# Spin-layer locking of K holes in 2H stacks: solution key

**Question.** Two layers of a hexagonal semiconductor MX₂ (M metal, X chalcogen) are stacked in the 2H order.

- (a) Find which interlayer hoppings the threefold axis allows at the zone corner K, for 2H and for 3R stacking.
- (b) Write the Hamiltonian of the valence states at K.
- (c) Find the energies and the layer polarisation.
- (d) Extend the result to the bulk 2H crystal and find its hidden spin polarisation.
- (e) Evaluate the bulk result for a model of 2H-WS₂.

## Premises and conventions

**Lattice.** The metal atoms of each layer form a triangular lattice with $\mathbf a_1=a(1,0)$ and $\mathbf a_2=a(\tfrac12,\tfrac{\sqrt3}{2})$. The vector $\mathbf B=(\mathbf a_1+\mathbf a_2)/3=a(\tfrac12,\tfrac{1}{2\sqrt3})$ leads to the centre of a triangle. The zone corners are $\mathbf K_\tau=\tau(4\pi/3a,\,0)$, with $\tau=\pm1$. The label $\tau$ refers to the crystal momentum, which is common to all layers.

**Stacking.** Layer 1 has its metal atoms at $0$ and its chalcogen atoms at $\mathbf B$, up to lattice vectors. In 2H stacking, layer 2 is turned by half a turn about the normal $z$. Its metal atoms lie over the chalcogens of layer 1, at $\mathbf B$, and its chalcogens lie over the metal atoms of layer 1, at $0$. In 3R stacking, layer 2 is not turned, and its metal atoms are displaced by $n\mathbf B$ with $n=+1$ or $n=-1$.

**Orbitals.** The model keeps one conduction and one valence orbital per metal atom, both $d$ orbitals with $L_z=m\hbar$. At $\mathbf K_\tau$ the conduction state has $m=0$, and the valence state of layer 1 has $m=2\tau$. Orbitals on different atoms are taken as orthonormal.

**Couplings.** The spin-orbit coupling is $\zeta\,\mathbf L\cdot\mathbf S/\hbar^2$ on each metal atom, with $\zeta>0$. Hopping conserves spin, does not depend on it, and joins adjacent layers only. The spin label $s=\pm1$ means $S_z=s\hbar/2$. Electrons are treated as independent.

## (a) Selection rules at K (5 marks)

**Valence orbital of the turned layer.** A half turn about $z$ preserves $m$ and sends $\mathbf K_{-\tau}$ to $\mathbf K_\tau$. The valence state of the turned layer at $\mathbf K_\tau$ is therefore the turned image of the state at $\mathbf K_{-\tau}$, and it has $m=-2\tau$.

**Threefold label.** Let the metal atoms of a layer lie at $\mathbf R+\boldsymbol\rho$, with $\mathbf R$ a lattice vector and $\boldsymbol\rho=n\mathbf B$. Its Bloch state is

$$\psi(\mathbf r)=\sum_{\mathbf R}e^{i\mathbf K_\tau\cdot(\mathbf R+\boldsymbol\rho)}\,\varphi_m(\mathbf r-\mathbf R-\boldsymbol\rho).$$

Let $C_3$ be the rotation by $2\pi/3$ about the $z$ axis through the origin, and let $\omega=e^{2\pi i/3}$. All atoms lie on columns at $0$ or $\pm\mathbf B$, and $C_3$ maps each set of columns to itself, because $C_3\mathbf B=\mathbf B-\mathbf a_1$. Hence $C_3$ is a symmetry of both stackings.

The rotation multiplies $\varphi_m$ by $\omega^{-m}$ and moves the atom at $\mathbf R+\boldsymbol\rho$ to $\mathbf R'+\boldsymbol\rho=C_3(\mathbf R+\boldsymbol\rho)$. The Bloch phase, written in terms of the new position, is

$$\mathbf K_\tau\cdot C_3^{-1}(\mathbf R'+\boldsymbol\rho)=(C_3\mathbf K_\tau)\cdot(\mathbf R'+\boldsymbol\rho).$$

The difference

$$\mathbf G=C_3\mathbf K_\tau-\mathbf K_\tau=\tau\frac{4\pi}{3a}\left(-\frac32,\frac{\sqrt3}{2}\right)$$

satisfies $\mathbf G\cdot\mathbf a_1=-2\pi\tau$ and $\mathbf G\cdot\mathbf a_2=0$, so it is a reciprocal lattice vector and $e^{i\mathbf G\cdot\mathbf R'}=1$. The remaining phase follows from

$$\mathbf G\cdot\mathbf B=\tau\frac{4\pi}{3}\left(-\frac34+\frac14\right)=-\frac{2\pi\tau}{3}.$$

Therefore

$$C_3\psi=\omega^{-J}\psi,\qquad J=m+n\tau\pmod 3 .$$

**Rule.** Since $C_3$ commutes with the Hamiltonian,

$$\langle1|H|2\rangle=\langle1|C_3^\dagger HC_3|2\rangle=\omega^{J_1-J_2}\langle1|H|2\rangle .$$

The matrix element vanishes unless $J_1=J_2$ modulo 3.

| State | $m$ | $n$ | $J$ modulo 3 |
|---|---|---|---|
| layer 1, conduction | $0$ | $0$ | $0$ |
| layer 1, valence | $2\tau$ | $0$ | $-\tau$ |
| 2H layer 2, conduction | $0$ | $1$ | $\tau$ |
| 2H layer 2, valence | $-2\tau$ | $1$ | $-\tau$ |
| 3R layer 2, conduction | $0$ | $\pm1$ | $\pm\tau$ |
| 3R layer 2, valence | $2\tau$ | $\pm1$ | $-\tau\pm\tau$ |

**2H.** The two valence labels agree, so valence-valence hopping is allowed. The conduction labels $0$ and $\tau$ differ, so conduction-conduction hopping vanishes. Each conduction label also differs from both valence labels, so the valence pair decouples from the conduction pair at K.

**3R.** The conduction labels differ by $\pm\tau$, and so do the valence labels. Both like-band hoppings vanish at K.

**Explicit sum.** The three nearest metal atoms of layer 2, seen from a metal atom of layer 1 in 2H stacking, lie at $\boldsymbol\delta_j=C_3^{\,j}\mathbf B$ with $j=0,1,2$. Rotating the pair of orbitals shows that the hopping amplitude is $h\,\omega^{(m_2-m_1)j}$. The phases $\mathbf K_\tau\cdot\boldsymbol\delta_j$ are $2\pi\tau/3$, $-2\pi\tau/3$ and $0$. The contribution of these neighbours is

$$h\left[\omega^{\tau}+\omega^{-\tau+(m_2-m_1)}+\omega^{2(m_2-m_1)}\right].$$

For the conduction pair $m_2-m_1=0$, and the bracket is $\omega^\tau+\omega^{-\tau}+1=0$. For the valence pair $m_2-m_1=-4\tau$, and each term equals $\omega^\tau$, so the sum is $3h\omega^\tau$. The contribution of these neighbours to the allowed hopping is thus nonzero for $h\neq0$. For the valence pair of 3R stacking with $n=+1$, $m_2-m_1=0$ and the sum is again zero.

## (b) Hamiltonian of the valence pair (3 marks)

**Spin-orbit energy.** The operators $L_x$ and $L_y$ change $m$ by one. They have no matrix elements within the retained set $m=0,\pm2$, so only $L_zS_z$ acts:

$$\frac{\zeta}{\hbar^2}L_zS_z=\frac{\zeta ms}{2}.$$

In the valence states this gives $+\tau s\lambda$ in layer 1 and $-\tau s\lambda$ in the turned layer 2, with $\lambda=\zeta$. The opposite signs come from the opposite values of $m$ at the same crystal momentum. Two states of equal spin in the two layers are therefore detuned by $2\lambda$.

**Interlayer terms.** Let $U$ be the electron potential energy in layer 1 minus that in layer 2, for a potential uniform within each layer. The allowed hopping is taken as nonzero, and its phase is absorbed into the layer 2 state, which leaves a real $t_\perp>0$. With $\varepsilon_v$ the mean valence energy and the basis (layer 1, layer 2), each spin has

$$H_{\tau s}=\varepsilon_v+\begin{pmatrix}\Delta&t_\perp\\t_\perp&-\Delta\end{pmatrix},\qquad \Delta=\tau s\lambda+\frac U2 .$$

## (c) Energies and layer polarisation (4 marks)

**Energies.** The matrix has zero trace and determinant $-(\Delta^2+t_\perp^2)$. Its eigenvalues are $\pm\Omega$ with $\Omega=\sqrt{\Delta^2+t_\perp^2}$, so

$$\boxed{E_\pm=\varepsilon_v\pm\sqrt{\left(\tau s\lambda+\frac U2\right)^2+t_\perp^2}}$$

At $U=0$ the splitting is $2\sqrt{\lambda^2+t_\perp^2}$ for both spins.

**Eigenvector.** The upper state is proportional to $(\Omega+\Delta,\;t_\perp)$. The first row of the matrix gives

$$\Delta(\Omega+\Delta)+t_\perp^2=\Delta\Omega+\Omega^2=\Omega(\Omega+\Delta),$$

and the second gives $t_\perp(\Omega+\Delta)-\Delta t_\perp=\Omega t_\perp$, as required.

**Polarisation.** Let $P$ be the weight in layer 1 minus the weight in layer 2. Then

$$P=\frac{(\Omega+\Delta)^2-t_\perp^2}{(\Omega+\Delta)^2+t_\perp^2}=\frac{2\Delta(\Omega+\Delta)}{2\Omega(\Omega+\Delta)}=\frac{\Delta}{\Omega}.$$

A hole in the upper valence level at K is an empty upper state, and it has the layer distribution of that state. At $U=0$,

$$\boxed{P_{\tau s}=\tau s\,\frac{\lambda}{\sqrt{\lambda^2+t_\perp^2}}}$$

In valley $\tau=+1$ the upper state with $s=+1$ lies mainly in layer 1 and the one with $s=-1$ mainly in layer 2 when $\lambda\gg t_\perp$. In the other valley the roles are exchanged. This is spin-layer locking.

**Response to a layer potential.** The energy of the upper state with $\tau s=+1$ minus that of the upper state with $\tau s=-1$ is

$$\sqrt{(\lambda+U/2)^2+t_\perp^2}-\sqrt{(\lambda-U/2)^2+t_\perp^2}=\frac{\lambda}{\sqrt{\lambda^2+t_\perp^2}}\,U+O(U^3).$$

The difference is odd in $U$, so there is no quadratic term. The layer polarisation is thus the coefficient that converts a layer potential into a spin splitting.

## (d) Bulk 2H crystal (5 marks)

**Hopping along the stack.** The bulk repeats the layers A (orientation of layer 1) and B (orientation of layer 2) with period $c$, at a layer distance $c/2$. The metal plane of each layer is a mirror plane of the crystal. Orbitals with $m=\pm2$ are even under this mirror, so the hoppings from A to the B layers above and below are equal, including their phase. Each is $t_\perp$ after the phase choice of part (b).

For wave number $k_z$, the layer states at height $z$ are combined with phases $e^{ik_zz}$. The matrix element between the A and B combinations is

$$t_\perp e^{ik_zc/2}+t_\perp e^{-ik_zc/2}=2t_\perp\cos\frac{k_zc}{2}.$$

The selection rules of part (a) hold at each interface, since each displacement along $z$ leaves the threefold label unchanged. With no applied potential, the bulk Hamiltonian follows from that of the bilayer by $U=0$ and $t_\perp\to2t_\perp\cos(k_zc/2)$. Hence

$$E_\pm(k_z)=\varepsilon_v\pm\Omega(k_z),\qquad \Omega(k_z)=\sqrt{\lambda^2+4t_\perp^2\cos^2\frac{k_zc}{2}} .$$

**Hidden spin polarisation.** The energies do not depend on $s$, so each upper level at given $\tau$ and $k_z$ is a spin doublet. Its members have $P_{\tau s}=\tau s\,p$, where

$$\boxed{p(k_z)=\frac{\lambda}{\sqrt{\lambda^2+4t_\perp^2\cos^2(k_zc/2)}}}$$

The weight of a member in the A layers is $w_A(s)=(1+\tau s\,p)/2$. With both members equally occupied, the spin polarisation within the A layers is

$$\frac{w_A(+1)-w_A(-1)}{w_A(+1)+w_A(-1)}=\tau p .$$

In the B layers the weights are $(1-\tau s\,p)/2$, and the result is $-\tau p$. The total spin of the doublet is zero, while each layer carries a spin polarisation of magnitude $p$.

**Special points.** At K ($k_z=0$) the two interfaces add, and $p_K=\lambda/\sqrt{\lambda^2+4t_\perp^2}$. This is smaller than the bilayer value. At H ($k_z=\pi/c$) the two contributions cancel, so $p_H=1$ and the splitting is $2\lambda$.

**Average along K-H.** With $\theta=k_zc/2$ and equal weight for all $k_z$ between $-\pi/c$ and $\pi/c$,

$$\bar p=\frac2\pi\int_0^{\pi/2}\frac{d\theta}{\sqrt{1+(4t_\perp^2/\lambda^2)\cos^2\theta}}=\frac2\pi\,\mathcal K\!\left(-\frac{4t_\perp^2}{\lambda^2}\right),$$

where $\mathcal K(q)=\int_0^{\pi/2}d\theta\,(1-q\sin^2\theta)^{-1/2}$. The substitution $\theta\to\pi/2-\theta$ exchanges cosine and sine.

**Mass along the stack.** Near $k_z=0$, $\cos^2(k_zc/2)=1-k_z^2c^2/4+\dots$. With $\Omega_K=\sqrt{\lambda^2+4t_\perp^2}$ this gives

$$\Omega(k_z)=\Omega_K-\frac{t_\perp^2c^2}{2\Omega_K}k_z^2+\dots$$

Equating the quadratic term to $-\hbar^2k_z^2/(2m_z)$ yields the hole mass

$$m_z=\frac{\hbar^2\Omega_K}{t_\perp^2c^2}.$$

## (e) Numerical illustration: a model of bulk 2H-WS₂ (3 marks)

**Data.** The compiled lattice constants at 300 K are $a=$ 3.153 Å and $c=$ 12.323 Å (listed by arXiv:1605.07067). The model parameters are assumed: $\lambda=$ 200 meV and $t_\perp=$ 50 meV. The energies, polarisations and mass below are results of this model.

**Position in the zone.** The K-H line lies at $|\mathbf K_\tau|=4\pi/(3a)=$ 1.33 Å⁻¹ from the zone axis. The distance from K to H is $\pi/c=$ 0.255 Å⁻¹.

**At K.** The half-splitting is $\Omega_K=$ 224 meV, so the two valence levels are 447 meV apart. The spin polarisation within a layer has magnitude $p_K=$ 0.894. An upper state with $\tau s=+1$ has the fraction 0.947 of its weight in the A layers and 0.0528 in the B layers.

**At H.** The splitting is 400 meV, and $p_H=1$.

**Along the line.** The average polarisation is $\bar p=$ 0.945. The hole mass along the stack at K is $m_z=$ 4.49 $m_e$, with $m_e$ the free-electron mass.

How does the hidden spin polarisation change from K to H, and how much does it depend on the interlayer hopping? The plot shows $p(k_z)$ at fixed $\lambda=$ 200 meV for the model value $t_\perp=$ 50 meV and for half and twice that hopping. Each curve rises steadily from K to H; a stronger hopping lowers the value at K, but all three curves reach $p=1$ at H.

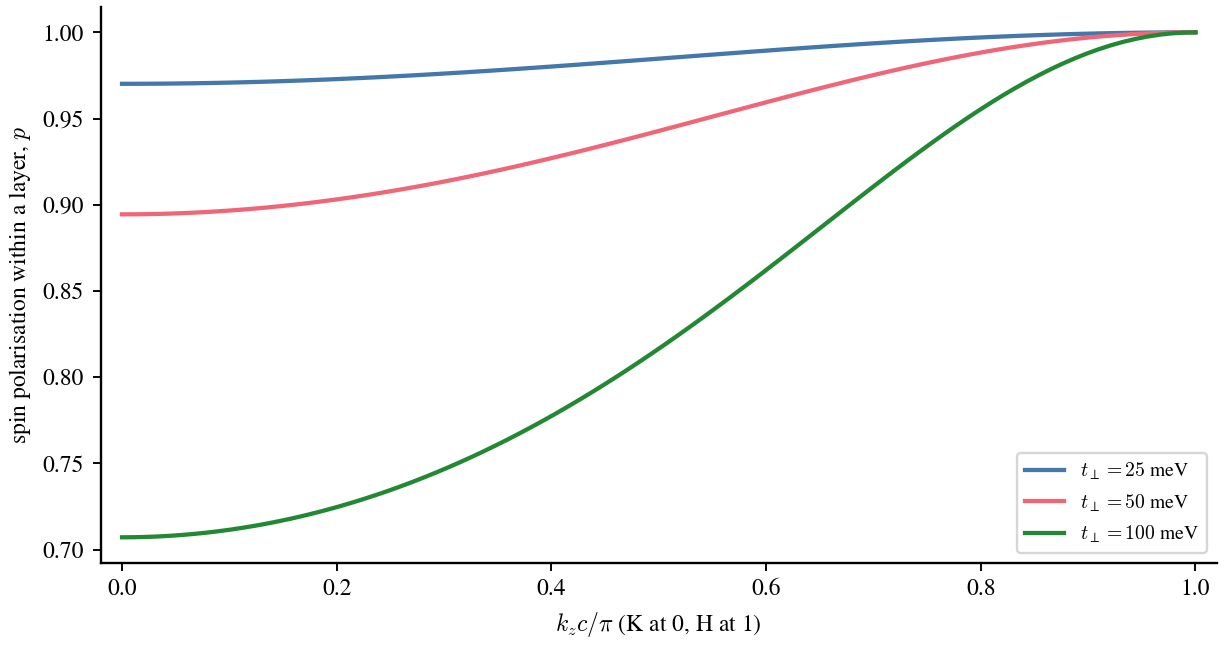

**Bilayer with the same parameters.** The splitting at K is 412 meV and the layer polarisation is 0.970. The bulk value at K is lower because each layer there has two neighbours, which doubles the hopping.